# Steady streaming along a wafer around a pulsating bubble

A hemispherical bubble sits on a flat wafer and pulsates. The liquid beside it moves back and forth along the wall, and the thin viscous layer there turns part of this motion into a steady flow. At the outer edge of the layer, at distance $r$ from the bubble axis, the steady velocity along the wall is

$$u_L(r)=\frac{\omega\,\xi^2R_0^4}{r^5},$$

directed away from the bubble. Here $R_0$ is the mean bubble radius, $\xi$ the amplitude of its radial oscillation and $\omega$ the angular frequency. The derivation follows in steps. At each pause, write down your prediction before reading on.

## 1. Premises and conventions

The wafer is the plane $z=0$, with liquid at $z>0$. The radial coordinate $r$ is measured along the wafer from the bubble axis, and positive radial velocity points outward.

1. The liquid is Newtonian and incompressible, with density $\rho$ and kinematic viscosity $\nu$. The flow is axisymmetric without swirl and has reached a periodic state.
2. The wafer is rigid and the liquid does not slip on it.
3. The bubble remains a hemisphere centred on the wafer, with radius $R(t)=R_0+\xi\sin\omega t$ and $\xi\ll R_0$.
4. The Stokes layer thickness $\delta=\sqrt{2\nu/\omega}$ is small compared with $r$ and with the distance $r-R_0$ from the bubble edge.
5. Outside the Stokes layer the oscillating flow is irrotational, and the steady flow varies over lengths much larger than $\delta$.

Results are kept to leading order in $\xi/R_0$ and $\delta/r$. Angle brackets denote the average over one period, a prime on $U$ denotes $d/dr$, and a star denotes the complex conjugate.

## 2. The oscillation along the wall

> **Pause and predict.** How does the liquid velocity outside the viscous layer fall off with distance: as $1/r$, $1/r^2$ or $1/r^3$?

The liquid crossing a hemisphere of radius $s>R$ must match the rate at which the bubble volume changes:

$$2\pi s^2u_s=2\pi R^2\dot R,\qquad u_s=\frac{R^2\dot R}{s^2}.$$

This flow is directed along rays from the centre, so it has no component through the plane $z=0$. It therefore satisfies the condition of an impermeable wall. On that plane $s=r$, and to first order in $\xi$ the velocity is

$$U(r)\cos\omega t,\qquad U(r)=\frac{A}{r^2},\qquad A=\omega\xi R_0^2 .$$

The answer is $1/r^2$. The source has no steady part, because $R^2\dot R=\frac{d}{dt}(R^3/3)$ averages to zero over a period. The steady flow must come from the nonlinear terms in the momentum equation.

## 3. The first-order flow in the Stokes layer

In the layer, $z$ is of order $\delta$. Radial viscous terms are smaller than $\nu\,\partial^2u/\partial z^2$ by a factor of order $(\delta/r)^2$. Continuity makes the vertical velocity of order $U\delta/r$, so the vertical momentum equation gives a pressure variation across the layer that is smaller than the radial one by the same factor. The radial pressure gradient is thus set by the outer flow, and the first-order velocity $u_1$ obeys

$$\frac{\partial u_1}{\partial t}=\frac{\partial}{\partial t}\left(U\cos\omega t\right)+\nu\frac{\partial^2u_1}{\partial z^2}.$$

Set $\eta=z/\delta$ and $u_1=\mathrm{Re}\left[U f(\eta)e^{i\omega t}\right]$. With $\nu/\delta^2=\omega/2$ the equation becomes $f''=2i(f-1)$. Since $(1+i)^2=2i$, the solution with $f(0)=0$ and $f\to1$ far from the wall is

$$f(\eta)=1-e^{-(1+i)\eta}.$$

> **Pause and predict.** The wall flow spreads over circles of growing circumference. Which quantity replaces $U'$ in the continuity equation?

Continuity reads

$$\frac1r\frac{\partial(ru_1)}{\partial r}+\frac{\partial w_1}{\partial z}=0 .$$

The required quantity is the surface divergence

$$D=\frac1r\frac{d(rU)}{dr}=U'+\frac Ur .$$

Integrating from the wall, where $w_1=0$, gives

$$w_1=-D\,\delta\,\mathrm{Re}\left[g(\eta)e^{i\omega t}\right],\qquad g(\eta)=\int_0^\eta f\,d\eta'=\eta-\frac{f(\eta)}{1+i}.$$

## 4. The averaged momentum equation

Let $u_2$ be the steady velocity of second order in $\xi$. Averaging the radial momentum equation over a period removes the time derivative:

$$\nu\frac{\partial^2u_2}{\partial z^2}=\left\langle u_1\frac{\partial u_1}{\partial r}+w_1\frac{\partial u_1}{\partial z}\right\rangle+\frac1\rho\frac{\partial p_2}{\partial r}.$$

The mean pressure $p_2$ is again uniform across the layer to leading order. Just outside the layer, $u_1=U\cos\omega t$ does not vary with $z$ at this order, and premise 5 makes the steady viscous term small compared with its value inside the layer. The outer balance is therefore

$$\frac1\rho\frac{\partial p_2}{\partial r}=-\left\langle U\cos\omega t\;U'\cos\omega t\right\rangle=-\frac12UU'.$$

For two complex amplitudes $p$ and $q$,

$$\left\langle\mathrm{Re}(pe^{i\omega t})\,\mathrm{Re}(qe^{i\omega t})\right\rangle=\frac12\mathrm{Re}(pq^*).$$

Apply this rule to both advection terms, use $\partial/\partial z=\delta^{-1}\partial/\partial\eta$, and divide by $\nu/\delta^2=\omega/2$:

$$\frac{\partial^2u_2}{\partial\eta^2}=\frac1\omega\left[UU'\,a(\eta)-UD\,b(\eta)\right],$$

$$a=|f|^2-1,\qquad b=\mathrm{Re}\left(g f'^*\right),$$

where $f'=df/d\eta$. The first term comes from motion along the wall, and the second from vertical motion through the sheared layer.

## 5. From a differential equation to two integrals

> **Pause and predict.** We need the value of $u_2$ at the outer edge. Can it be found without solving for the whole profile?

It can. The wall requires $u_2=0$ at $\eta=0$. Since the outer flow varies over lengths much larger than $\delta$, the layer solution must satisfy $\partial u_2/\partial\eta\to0$ as $\eta\to\infty$. The functions $a$ and $b$ decay exponentially, so $\eta\,\partial u_2/\partial\eta$ also vanishes there. Integration by parts gives

$$\int_0^\infty\eta\,\frac{\partial^2u_2}{\partial\eta^2}\,d\eta=-\int_0^\infty\frac{\partial u_2}{\partial\eta}\,d\eta=-u_L .$$

The limiting velocity therefore follows from the first moments of $a$ and $b$. Both use the integrals, for $\mathrm{Re}\,c>0$,

$$\int_0^\infty\eta e^{-c\eta}d\eta=\frac1{c^2},\qquad\int_0^\infty\eta^2e^{-c\eta}d\eta=\frac2{c^3}.$$

**The first moment of $a$.** Expanding the square gives

$$a=e^{-2\eta}-2\,\mathrm{Re}\,e^{-(1+i)\eta}.$$

Because $1/(1+i)^2=-i/2$ is purely imaginary,

$$\int_0^\infty\eta\,a\,d\eta=\frac14 .$$

**The first moment of $b$.** Write $c=1-i$, so that $f'^*=ce^{-c\eta}$. Since $c/(1+i)=-i$,

$$g f'^*=c\,\eta e^{-c\eta}+i\left(e^{-c\eta}-e^{-2\eta}\right).$$

With $1/c^2=i/2$, the moment of this complex function is

$$\frac{2}{c^2}+\frac{i}{c^2}-\frac i4=i-\frac12-\frac i4 .$$

Its real part is the required integral:

$$\int_0^\infty\eta\,b\,d\eta=-\frac12 .$$

## 6. The limiting velocity

Insert the two moments:

$$u_L=-\frac1\omega\left[\frac14UU'+\frac12UD\right].$$

With $D=U'+U/r$ this becomes

$$u_L=-\frac1{4\omega}\left[3UU'+\frac{2U^2}{r}\right].$$

The term $2U^2/r$ comes from the spreading over growing circles.

> **Pause and predict.** For $U=A/r^2$ the two terms in the bracket have opposite signs. Which one wins, and which way does the liquid stream?

The terms are

$$3UU'=-\frac{6A^2}{r^5},\qquad\frac{2U^2}{r}=\frac{2A^2}{r^5}.$$

Their sum is $-4A^2/r^5$. The gradient term wins, and the minus sign in front makes the velocity positive:

$$u_L=\frac{A^2}{\omega r^5}=\frac{\omega\xi^2R_0^4}{r^5}.$$

The liquid at the edge of the layer streams outward. The viscosity has cancelled from the velocity, although it sets the thickness of the layer that produces the streaming.

The same result can be written with the ratio of the local displacement amplitude $U/\omega$ to the distance $r$:

$$\varepsilon=\frac{U}{\omega r}=\frac{\xi R_0^2}{r^3},\qquad u_L=\varepsilon U .$$

The steady velocity is thus smaller than the oscillating one by the factor $\varepsilon$. Inertia of the steady flow, of order $u_L^2/r$, is smaller than the retained terms, of order $\omega u_L$, by a factor $u_L/(\omega r)=\varepsilon^2$. This justifies its omission in Section 4.

**Does a liquid element drift at this speed?** Its mean velocity is $u_2$ plus the Stokes drift, the average of displacement times velocity gradient. Outside the layer, to leading order, the displacement varies as $\sin\omega t$ and the velocity gradient as $\cos\omega t$. Their product averages to zero, so $u_L$ is also the drift velocity of a liquid element at the layer edge.

**Where does the liquid go?** Continuity for the steady flow at the layer edge gives

$$\frac{\partial w_2}{\partial z}=-\frac1r\frac{d(ru_L)}{dr}=\frac{4u_L}{r}>0 .$$

The outward stream slows so quickly with $r$ that it feeds liquid upward, away from the wafer.

## 7. What happens next to the wafer

> **Pause and predict.** The stream at the layer edge runs outward. Does the mean shear stress on the wafer also point outward?

For the bubble flow, $UU'=-2\omega u_L$ and $UD=-\omega u_L$. Writing $u_2=u_L h(\eta)$, the equation of Section 4 becomes

$$h''=-2a+b .$$

In real form the two functions are

$$a=e^{-2\eta}-2e^{-\eta}\cos\eta,$$

$$b=e^{-\eta}\left[\eta(\cos\eta+\sin\eta)-\sin\eta\right].$$

Integrating twice with $h(0)=0$ and $h'(\infty)=0$ yields

$$h=1-\frac12e^{-2\eta}-e^{-\eta}\left(\frac12\cos\eta+3\sin\eta\right)+\frac\eta2e^{-\eta}(\cos\eta-\sin\eta).$$

Two checks can be read off: $h(0)=1-\frac12-\frac12=0$, and $h\to1$ far from the wall, in agreement with the moment calculation. The slope at the wall is

$$h'(0)=1+\frac12-3+\frac12=-1 .$$

The mean velocity gradient on the wafer is therefore

$$\left.\frac{\partial u_2}{\partial z}\right|_{z=0}=-\frac{u_L}{\delta}.$$

The mean shear stress $-\rho\nu u_L/\delta$ points **inward**, toward the bubble. The mean velocity at a fixed point close to the wall is inward too, and it changes sign at $\eta=$ 1.28.

Integrating $h''=-2a+b$ twice gave the profile $h=u_2/u_L$, plotted here against the scaled distance $\eta=z/\delta$ from the wafer; in these variables it has no free parameters. The curve starts downward from zero at the wall, which is the inward flow, then turns and crosses to outward flow. Farther out it rises slightly above the limiting velocity before settling to it.

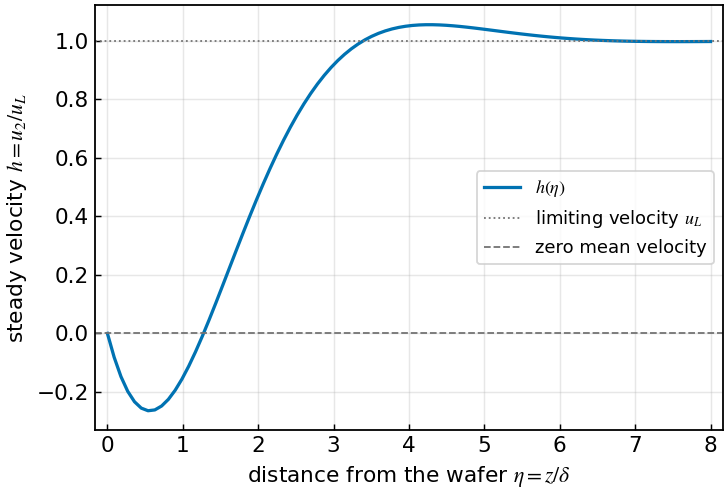

This mean stress accompanies a larger oscillating stress. From $f'(0)=1+i$, the amplitude of the oscillating velocity gradient at the wall is $\sqrt2\,U/\delta$. The ratio of the mean magnitude to this amplitude is

$$\frac{u_L/\delta}{\sqrt2\,U/\delta}=\frac{\varepsilon}{\sqrt2}.$$

## 8. Numerical illustration

Take a bubble of radius 10 µm on an oxide-covered wafer in water, driven at 430 kHz. The oxide enters as the flat no-slip wall. The model liquid representing water has an assumed kinematic viscosity of 1 mm²/s, and the radial amplitude is assumed to be 0.5 µm. We evaluate the flow at $r=$ 20 µm from the bubble axis.

> **Pause and predict.** If you moved the observation point to twice this distance, by what factor would $u_L$ fall?

The law $r^{-5}$ gives a factor $2^5=32$. At the chosen point, the formulas of the text give:

| Quantity | Formula | Value |
|---|---|---|
| Stokes layer thickness | $\delta=\sqrt{2\nu/\omega}$ | 0.860 µm |
| Oscillating velocity amplitude | $U=\omega\xi R_0^2/r^2$ | 0.338 m/s |
| Displacement ratio | $\varepsilon=\xi R_0^2/r^3$ | 0.00625 |
| Limiting streaming velocity | $u_L=\omega\xi^2R_0^4/r^5$ | 2.11 mm/s |
| Mean wall gradient, inward | $u_L/\delta$ | 2450 s⁻¹ |

The small ratios required by the premises are $\xi/R_0=$ 0.0500, $\delta/r=$ 0.0430 and $\delta/(r-R_0)=$ 0.0860, each below $1/10$. In this model, the liquid at the edge of the Stokes layer streams away from the bubble at 2.11 mm/s.